Robust Coulomb fitting (RI-J): limits and scaling

1. The fit

Use atomic units (bohr, hartree) and real functions. The Coulomb product (F|G) = ∬ F(r₁)G(r₂)/|r₁ − r₂| d³r₁ d³r₂ is symmetric and positive definite. Let f and g be any fits of the densities F and G.

Predict: which combination of (F|g), (f|G) and (f|g) has an error bilinear in the residuals?

Expanding (F − f|G − g) gives Dunlap's robust form:

(F|g) + (f|G) − (f|g) = (F|G) − (F − f|G − g).  (1)

Take ρ = Σ D_mn χ_m χ_n, with density matrix D and basis functions χ, and f = Σ c_P P, with linearly independent auxiliary functions P. Set F = G = ρ and g = f in (1), and halve:

E_J = (ρ|f) − ½(f|f) = E − ½(ρ − f|ρ − f),  (2)

where E = ½(ρ|ρ). Hence E_J ≤ E. The maximum over c solves Vc = b, with V_PQ = (P|Q) and b_P = (P|ρ), and equals ½bᵀV⁻¹b.

Predict: does differentiating this maximum require derivatives of c?

No: they multiply ∂E_J/∂c = b − Vc = 0. The Coulomb part of the Fock matrix and the gradient are therefore

J_mn = ∂E_J/∂D_mn = Σ c_P (mn|P),

E_J′ = Σ D_mn c_P (mn|P)′ − ½ Σ c_P c_Q (P|Q)′.  (3)

Here mn stands for χ_m χ_n. The prime differentiates with respect to a geometric coordinate at fixed D, with all functions following their nuclei.

2. A model and its dimensions

Let nucleus A carry q_A electrons in the unit-charge Gaussian (a/π)^(3/2) exp(−ar²). This is the square of one s function, so D = diag(q). Each nucleus also carries one auxiliary unit-charge Gaussian of exponent ta.

Two such Gaussians with exponents a₁ and a₂ at distance R have the Coulomb product erf(√μ R)/R, where μ = a₁a₂/(a₁ + a₂). At R = 0 it is 2√(μ/π). The density–density, density–auxiliary and auxiliary–auxiliary products have μ = a/2, ta/(1 + t) and ta/2.

Predict: what happens when all lengths shrink by a factor λ?

With a → λ²a and R → R/λ, every integral gains a factor λ and c is unchanged. Energies thus scale as √a and stretching gradients as a, at fixed t and √a R. Both are quadratic in q. The relative gradient error δ = E_J′/E′ − 1 is therefore a function of t, the reduced distances √a R and the charge ratios.

3. The exponent ratio t

For one atom, V = v = √(2ta/π) and b = σvq, with σ = √(2/(1 + t)). Then

c = σq,  E_J/E = η = 2√t/(1 + t).

Predict: at what orders in u = ln t do the charge and the energy go wrong?

Expansion gives σ = 1 − u/4 + O(u²) and η = sech(u/2) = 1 − u²/8 + O(u⁴): first order for the charge, second for the energy.

For a diffuse auxiliary function (t ≪ 1), η ≈ 2√t (1 − t). For a tight one (t ≫ 1), η ≈ (2/√t)(1 − 1/t). The crossovers η = ½ lie at t = 7 ± 4√3, that is 0.0718 and 13.9.

4. Large distances

Let all distances grow in proportion to R. When √μ R ≫ 1 for all three μ, erf approaches 1 faster than any power. Define W_AB = 1/R_AB for A ≠ B and W_AA = 0. Then V is W plus v times the identity, and b = σVq + (1 − σ)Wq.

Predict: each fitted charge tends to σq_A. Is the interaction scaled by σ²?

No. Expanding ½bᵀV⁻¹b in W/v gives

E_J = ½σ²v qᵀq + ½[1 − (1 − σ)²] qᵀWq + (1 − σ)²|Wq|²/(2v) + O(R⁻³).

The interaction in E is ½qᵀWq, so the leading error contains the product of two missing charges, as (1) requires. Differentiating the R⁻¹ and R⁻² terms yields

δ = −(1 − σ)² [1 − L/R + O(R⁻²)],  L = 2R|Wq|²/(v qᵀWq).

The length L is independent of R and marks where the correction equals the leading term. For R ≫ L and small u, δ ≈ −u²/16.

5. Small distances

Take two nuclei with equal populations q. Call the density–auxiliary product B(R) and the auxiliary–auxiliary product U(R). Symmetry makes the two coefficients equal, so

E_J = q²[B(0) + B(R)]²/[v + U(R)].

For √μ R ≪ 1, use erf(y)/y = (2/√π)(1 − y²/3 + …):

E_J = 2q²√(2a/π) η [1 − (aR²/12) t(3 − t)/(1 + t) + O(R⁴)].

Setting t = 1 gives E.

Predict: does the bound E_J ≤ E protect the sign of the gradient?

It does not. As R → 0,

E_J′/E′ → η t(3 − t)/(1 + t),

which is negative for t > 3. For small u it gives δ ≈ −5u²/8, ten times the long-range error.

The distance R between the two equally populated nuclei is varied in the plot of δ/u², at an assumed a = 1 bohr⁻² and assumed ratios t = 1.01, 1.2 and 2. For t = 1.01 the curve starts near −5/8, rises to positive values at intermediate distances and then falls toward −1/16. The larger ratios start lower, because terms beyond u² matter there.

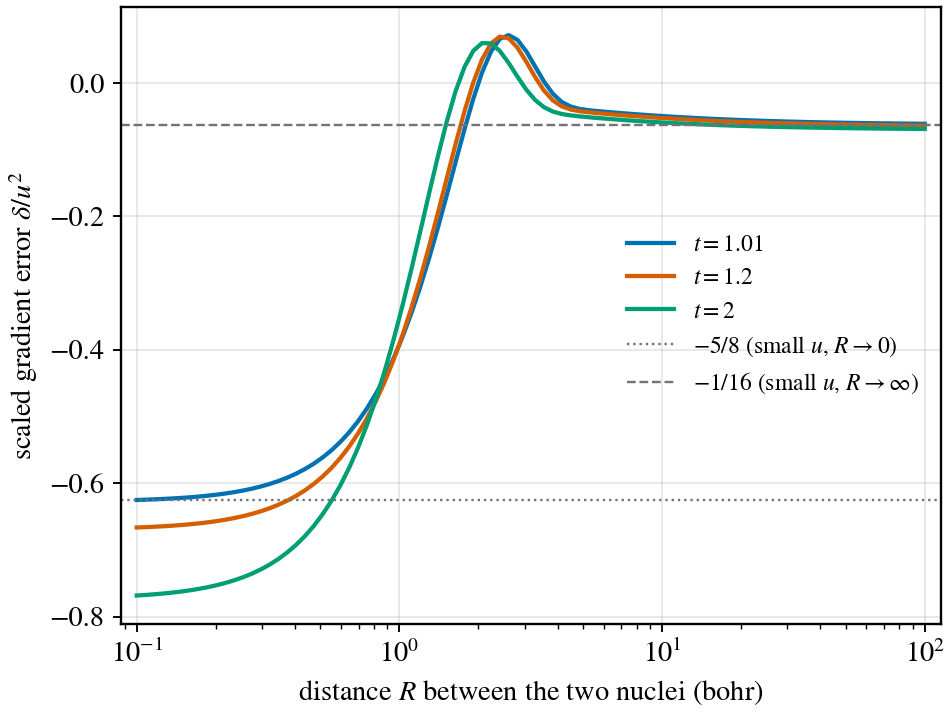

The asymptotes of U, namely v and 1/R, cross at R* = 1/v. For R ≪ R*, the eigenvalues v ± U of V have the ratio 12/(taR²) to leading order, so the fitting equations become singular as the nuclei merge.

6. A water model

Model the process gas H₂O with assumed parameters: q_O = 8, q_H = 1, a = 1 bohr⁻², bond length R = 1.8 bohr and bond angle 105°. All values of t below are assumed too, and the results are the model's. The prime now stretches both bonds at fixed angle. Without fitting, E = 34.929 hartree and E′ = −3.3660 hartree/bohr.

Predict: what are the two terms of (3) at t = 1?

There c = q, so they are 2E′ and −E′.

At t = 1.2, solving Vc = b gives c_O = 7.380 and c_H = 1.192, and the oxygen element of J is 7.396 hartree. The terms of (3) are −7.5904 and 4.2159, which sum to E_J′ = −3.3745 hartree/bohr. The bond length lies between R* = 1.14 bohr and L = 10.5 bohr.

Predict: how does the energy error change when t − 1 doubles from a small value?

Assumed t = 1.01:  E − E_J = 2.45 × 10⁻⁴ hartree,  δ = 2.81 × 10⁻⁶
Assumed t = 1.02:  E − E_J = 9.70 × 10⁻⁴ hartree,  δ = 1.22 × 10⁻⁵
Assumed t = 1.2:  E − E_J = 0.0818 hartree,  δ = 0.00251
Assumed t = 2:  E − E_J = 1.17 hartree,  δ = 0.0878
Assumed t = 4:  E − E_J = 4.59 hartree,  δ = 0.379

It grows about fourfold between the first two rows, because (2) is quadratic in the residual. In the first row δ is positive, opposite to its long-range limit: at this geometry the fit underestimates the Coulomb energy while overestimating the magnitude of its gradient.